\section*{Groszkowski frequency shift of a class-C oscillator}

A memoryless device that feeds harmonic current into an $LC$ tank pulls the oscillation below the tank resonance. To leading order in $1/Q$ the fractional shift is
\begin{equation}
\delta\equiv\frac{\omega-\omega_0}{\omega_0}=-\frac{S}{2Q^2},\qquad
S=\sum_{n\ge2}\frac{n^2}{n^2-1}\,r_n^2,\qquad r_n=\frac{I_n}{I_1}.
\label{main}
\end{equation}
This page derives the result, finds how $S$ depends on the width of the current pulses, and locates the boundaries between the regimes.

\section*{Premises and conventions}

The tank is $L$, $C$ and a loss resistance $R$, all in parallel, with
\begin{equation}
\omega_0=\frac1{\sqrt{LC}},\qquad Q=\omega_0CR=\frac{R}{\omega_0L}.
\end{equation}
The device current $i=f(v)$ flows into the tank and depends on the instantaneous tank voltage $v$ alone. The oscillation is periodic with angular frequency $\omega$, and $\theta=\omega t$. $V_n$ and $I_n$ are peak amplitudes of the harmonics of $v$ and $i$. The inductor has no series resistance, so $v$ has zero mean.

For class C we use a model device with a threshold,
\begin{equation}
i=G\max(v-V_T,0).
\end{equation}
Its bias is constant in the steady state. For $v=A\cos\theta$ it conducts while $|\theta|<\varphi$, where $\cos\varphi=V_T/A$. The angle $\varphi$ is the half conduction angle, and
\begin{equation}
i=GA(\cos\theta-\cos\varphi),\qquad |\theta|<\varphi.
\label{tip}
\end{equation}

\section*{Dimensional analysis}

From $L$, $C$ and $R$ one can form one frequency, $\omega_0$, and one pure number, $Q$. The device adds the pure number $GR$ and the voltage $V_T$. No other voltage is available to divide $V_T$ by, so its magnitude sets the amplitude and cannot enter $\omega/\omega_0$.

The fundamental of (\ref{tip}) is
\begin{equation}
I_1=\frac{GA}{\pi}\,\alpha,\qquad \alpha=\varphi-\sin\varphi\cos\varphi .
\end{equation}
At resonance the tank requires $I_1=A/R$, hence $GR=\pi/\alpha$. Since $\alpha$ rises steadily with $\varphi$, we may use $\varphi$ in place of $GR$. The problem has two parameters, $Q$ and $\varphi$. For narrow pulses $\alpha\approx2\varphi^3/3$, so the required gain grows as $GR\approx3\pi/(2\varphi^3)$.

At fixed pulse shape, (\ref{main}) also reads $\delta=-SL/(2CR^2)$. Doubling $R$ divides the shift by four, and so does dividing $L/C$ by four.

\section*{Derivation of the shift}

Kirchhoff's current law for the tank is
\begin{equation}
C\dot v+\frac vR+i_L=f(v),\qquad L\,\dot i_L=v .
\end{equation}
Multiply by $\dot v$ and average over a period. The terms $v\dot v/R$ and $f(v)\dot v$ are total time derivatives and average to zero. Integration by parts gives $\langle i_L\dot v\rangle=-\langle v^2\rangle/L$. What remains is $C\langle\dot v^2\rangle=\langle v^2\rangle/L$, or
\begin{equation}
\frac{\omega^2}{\omega_0^2}=\frac{\sum_{n\ge1}V_n^2}{\sum_{n\ge1}n^2V_n^2}.
\label{virial}
\end{equation}
No approximation in $Q$ was made. The right side is below one whenever a harmonic is present, so the shift is downward.

Near resonance $V_1=RI_1$. For $n\ge2$ and large $Q$ the tank is capacitive, with susceptance $\omega_0C(n-1/n)$. Therefore
\begin{equation}
\frac{V_n}{V_1}=\frac{n}{n^2-1}\,\frac{r_n}{Q}.
\label{ratio}
\end{equation}
Expanding (\ref{virial}) for small harmonics gives $\delta=-\frac12\sum_{n\ge2}(n^2-1)(V_n/V_1)^2$. Inserting (\ref{ratio}) yields (\ref{main}).

\textbf{Check with a cubic device.} In units with $\omega_0=1$, take
\begin{equation}
\ddot v+v=\varepsilon(1-v^2)\dot v,\qquad \varepsilon\ll1 .
\end{equation}
If a loss $1/Q$ is assigned to the tank, the device current in these units is $(\varepsilon+1/Q)v-\varepsilon v^3/3$. With $v=2\cos\theta$ it has $I_1=2/Q$ and $I_3=2\varepsilon/3$ in magnitude, so $r_3=\varepsilon Q/3$. Equation (\ref{main}) gives $\delta=-\varepsilon^2/16$, and the arbitrary $Q$ drops out.

An expansion in $\varepsilon$ gives the same number independently. Write $v=2\cos\theta-\frac{\varepsilon}{4}\sin3\theta+\dots$ and $\omega=1+\omega_2\varepsilon^2$. At second order the $\cos\theta$ part of the driving term is $4\omega_2+\frac14$. It must vanish for $v$ to stay periodic, so $\omega_2=-\frac1{16}$.

\section*{Regimes of $Q$}

At given current harmonics the full tank impedance turns (\ref{virial}) into an equation for $z=\omega^2/\omega_0^2$. With $r_1=1$,
\begin{equation}
\sum_{n\ge1}\frac{(n^2z-1)\,r_n^2}{1+Q^2(n^2z-1)^2/(n^2z)}=0 .
\label{full}
\end{equation}

\textbf{Large $Q$.} Insert $1-z=S/Q^2+c/Q^4$ and collect the terms in $1/Q^4$:
\begin{equation}
c=S^3+S\,S_2-S_3,\quad
S_2=\sum_{n\ge2}\frac{n^2r_n^2}{(n^2-1)^2},\quad
S_3=\sum_{n\ge2}\frac{n^4r_n^2}{(n^2-1)^3}.
\end{equation}
The term $S^3$ comes from the detuned fundamental. The other two come from the harmonic impedances. Taking the square root of $z$,
\begin{equation}
\delta=-\frac{S}{2Q^2}-\frac1{Q^4}\left(\frac c2+\frac{S^2}{8}\right)+\dots
\end{equation}

\textbf{Many harmonics.} For narrow pulses $S$ is large while $S_2$ and $S_3$ stay bounded, so $S^3$ dominates $c$. Let $Q\to\infty$ with $u=S/Q$ fixed, and set $t=Q(1-z)$. Equation (\ref{full}) reduces to
\begin{equation}
\frac{t}{1+t^2}=u,\qquad t=\frac{1-\sqrt{1-4u^2}}{2u}=u+u^3+\dots
\end{equation}
on the branch that joins (\ref{main}). The left side never exceeds $\frac12$. Oscillation within a few bandwidths of resonance therefore requires $S\le Q/2$. At this limit $t=1$ and $\delta=-1/(2Q)$, twice what (\ref{main}) gives.

\textbf{Small $Q$.} Take a finite set of current harmonics. As $Q\to0$ the tank is resistive at each of them, and (\ref{full}) gives
\begin{equation}
z=z_0+\frac{Q^2}{\sum n^2r_n^2}\sum_{n\ge1}r_n^2\frac{(n^2z_0-1)^3}{n^2z_0}+\dots,\qquad
z_0=\frac{\sum r_n^2}{\sum n^2r_n^2}.
\end{equation}
All sums start at $n=1$. The shift no longer depends on $Q$ to leading order. Harmonic $n$ passes from the resistive to the reactive regime where $Q\,|n^2z-1|/(n\sqrt z)=1$; for $z$ near one this is $Q=n/(n^2-1)$.

\section*{Regimes of the conduction angle}

\textbf{Closed form.} Fourier analysis of (\ref{tip}) gives
\begin{equation}
r_n=\frac{2(\sin n\varphi\cos\varphi-n\cos n\varphi\sin\varphi)}{n(n^2-1)\,\alpha}.
\end{equation}
To sum the series, define $g(\theta)=\sum_{n\ge2}\frac{n^2}{n^2-1}r_n\cos n\theta$. Comparing coefficients shows that
\begin{equation}
g''+g=\frac{i''}{I_1}+\cos\theta .
\end{equation}
The current has kinks at $\pm\varphi$, so $g$ is continuous there and its slope jumps by $\pi\sin\varphi/\alpha$. The even solution without a $\cos\theta$ component is
\begin{equation}
g=\begin{cases}
-\dfrac{\pi-\alpha}{2\alpha}\,\theta\sin\theta+\dfrac{(\pi-\varphi)\sin^2\varphi}{2\alpha}\cos\theta, & 0\le\theta<\varphi,\\
-\dfrac{\pi-\theta}{2}\sin\theta-\dfrac{\varphi\sin^2\varphi}{2\alpha}\cos\theta, & \varphi<\theta\le\pi.
\end{cases}
\end{equation}
By Parseval's theorem $S=\frac2\alpha\int_0^\varphi(\cos\theta-\cos\varphi)\,g\,d\theta$, which evaluates to
\begin{equation}
S=\frac{(\pi-\varphi)\sin^2\varphi}{2\alpha}-\frac{(\pi-\alpha)(3\alpha-2\varphi\sin^2\varphi)}{4\alpha^2}.
\label{closed}
\end{equation}

\textbf{Narrow pulses.} Expanding (\ref{closed}) at small $\varphi$,
\begin{equation}
S=\frac{3\pi}{5\varphi}-\frac34-\frac{23\pi}{175}\varphi+\frac{\varphi^2}{5}+\dots
\label{narrow}
\end{equation}
About $1/\varphi$ harmonics have $r_n$ near one, and each adds about one to $S$. This is the origin of the first term.

\textbf{Class B.} At $\varphi=\pi/2$, (\ref{closed}) gives $S=\frac14$ and $\delta=-1/(8Q^2)$.

\textbf{Nearly full conduction.} Let $\epsilon=\pi-\varphi$ be small. The clipped part of the waveform is itself a narrow pulse of half-angle $\epsilon$, so for $n\ge2$ the magnitudes of $I_n/(GA)$ at $\pi-\epsilon$ and at $\epsilon$ agree. Hence $S\alpha^2$ is the same at both angles, and
\begin{equation}
S(\pi-\epsilon)=\frac{4\epsilon^5}{15\pi}\left(1-\frac{5\epsilon}{4\pi}+\dots\right).
\end{equation}

The closed form (\ref{closed}) connects the narrow-pulse limit to nearly full conduction, and the figure plots it against $\varphi$ together with the leading law of each limit; $S$ depends on no other parameter. The two laws meet at $\varphi=$ 1.40 rad, where $S$ is only 0.375 while both laws give 1.34. The closed form stays below both laws over the plotted range and approaches one of them towards each end.

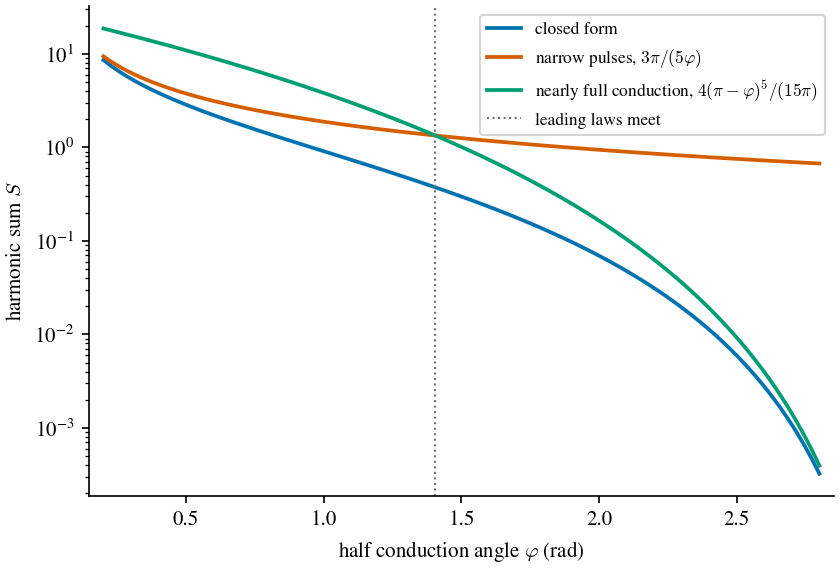

\textbf{Other pulse shapes.} Let the pulse be proportional to $p(\theta/\varphi)$, with $p(s)\ge0$ even on $|s|\le1$ and $\int p\,ds=1$. Parseval's theorem gives $\sum_{n\ge1}r_n^2\to\pi\kappa/\varphi-\frac12$ for small $\varphi$, where $\kappa=\int p^2ds$. Removing $n=1$ subtracts 1. The remaining weight adds $\sum_{n\ge2}1/(n^2-1)=\frac34$, because each $r_n\to1$. Thus
\begin{equation}
S=\frac{\pi\kappa}{\varphi}-\frac34+O(\varphi).
\end{equation}
The threshold device has $p=\frac34(1-s^2)$ and $\kappa=\frac35$. A square-law device has $p=\frac{15}{16}(1-s^2)^2$ and $\kappa=\frac57$. A flat pulse has $\kappa=\frac12$, the smallest value the Cauchy--Schwarz inequality permits. The constant $-\frac34$ does not depend on the shape.

\section*{How narrow may the pulse be at given $Q$?}

Equation (\ref{tip}) assumed a sinusoidal voltage. To first order in $1/Q$ the voltage is
\begin{equation}
v=A\left[\cos\theta+\frac{w(\theta)}Q\right],\qquad
w=\sum_{n\ge2}\frac{n\,r_n}{n^2-1}\sin n\theta,\qquad w'=g .
\end{equation}
Across a narrow pulse $w$ rises by $\int_{-\varphi}^{\varphi}g\,d\theta\to\pi$. This is the voltage step that the pulse charge leaves on $C$. The sinusoid itself moves by $A(1-\cos\varphi)\approx A\varphi^2/2$ between threshold and peak. The ratio of the two is
\begin{equation}
\rho=\frac{2\pi}{Q\varphi^2}.
\end{equation}
Formula (\ref{closed}) needs $\rho\ll1$. The distortion $w$ is odd in $\theta$, so it adds sine components to a current made of cosines. The squared amplitudes $I_n^2$ then change at order $\rho^2$, with no term linear in $\rho$.

Three scalings of the shift follow for narrow pulses:
\begin{itemize}
\item At fixed $\varphi$, $|\delta|\propto Q^{-2}$.
\item At fixed $\rho$, $\varphi\propto Q^{-1/2}$ and $|\delta|\approx\frac{3\pi}{10}\sqrt{\rho/(2\pi)}\;Q^{-3/2}$.
\item At fixed $S/Q$, $|\delta|\propto Q^{-1}$.
\end{itemize}

\section*{Numbers for a narrow-pulse oscillator}

Take a model oscillator with a tank resonance of 2.4 GHz, an assumed $Q$ of 100 and a half conduction angle of 0.6 rad (34.4$^\circ$). Equation (\ref{closed}) gives $S=$ 2.21. The frequency lies 266 kHz below resonance, or 111 parts per million. In units of the half-bandwidth $f_0/(2Q)$ this is $S/Q=$ 0.0221. The loop needs $GR=$ 23.4.

The table varies the angle at the same $Q$. The third column holds the first two terms of (\ref{narrow}).

\begin{center}
\begin{tabular}{ccccc}
$\varphi$ (rad) & $S$ & $3\pi/(5\varphi)-3/4$ & $\rho$ & $-\delta$ (ppm)\\ \hline
0.4 & 3.83 & 3.96 & 0.393 & 191\\
0.6 & 2.21 & 2.39 & 0.175 & 111\\
1.0 & 0.910 & 1.13 & 0.0628 & 45.5\\
1.4 & 0.379 & 0.596 & --- & 18.9\\
2.0 & 0.0693 & 0.192 & --- & 3.47
\end{tabular}
\end{center}

The crossovers, from wide to narrow pulses, are:
\begin{itemize}
\item \textbf{Wide to narrow.} The leading laws $4(\pi-\varphi)^5/(15\pi)$ and $3\pi/(5\varphi)$ meet at $\varphi=$ 1.40 rad.
\item \textbf{Weak to strong harmonics.} $S=1$ at $\varphi=$ 0.956 rad.
\item \textbf{Pulse distortion.} $\rho=1$ at $\varphi=\sqrt{2\pi/Q}$, here 0.251 rad.
\item \textbf{Detuning limit.} The leading narrow-pulse law reaches $S=Q/2$ at $\varphi=6\pi/(5Q)$, here 0.0377 rad.
\end{itemize}
The last angle is smaller than the one for $\rho=1$, so pulse distortion sets in first. The detuning limit then applies to the actual harmonics, and its angle is an extrapolation of (\ref{narrow}).

\textbf{From conduction-angle fluctuations to phase noise.} A slow change of $\varphi$ moves the frequency with the slope
\begin{equation}
K=\frac{df}{d\varphi}=-\frac{f_0}{2Q^2}\frac{dS}{d\varphi}\approx\frac{3\pi f_0}{10\,Q^2\varphi^2}.
\end{equation}
The last form holds for narrow pulses. In the model, an assumed increase of 0.01 rad raises the frequency by 6.51 kHz. Let $\varphi$ fluctuate with one-sided spectral density $W_\varphi(f_m)$, slowly compared with the tank bandwidth and with small phase deviation. The phase density is $K^2W_\varphi/f_m^2$, and the single-sideband phase noise is half of it:
\begin{equation}
\mathcal L(f_m)=\frac{K^2W_\varphi(f_m)}{2f_m^2}\propto\frac{f_0^2\,W_\varphi(f_m)}{Q^4\varphi^4f_m^2}.
\end{equation}
At fixed $W_\varphi$, halving the conduction angle of a narrow pulse multiplies this contribution by sixteen, and doubling $Q$ divides it by sixteen.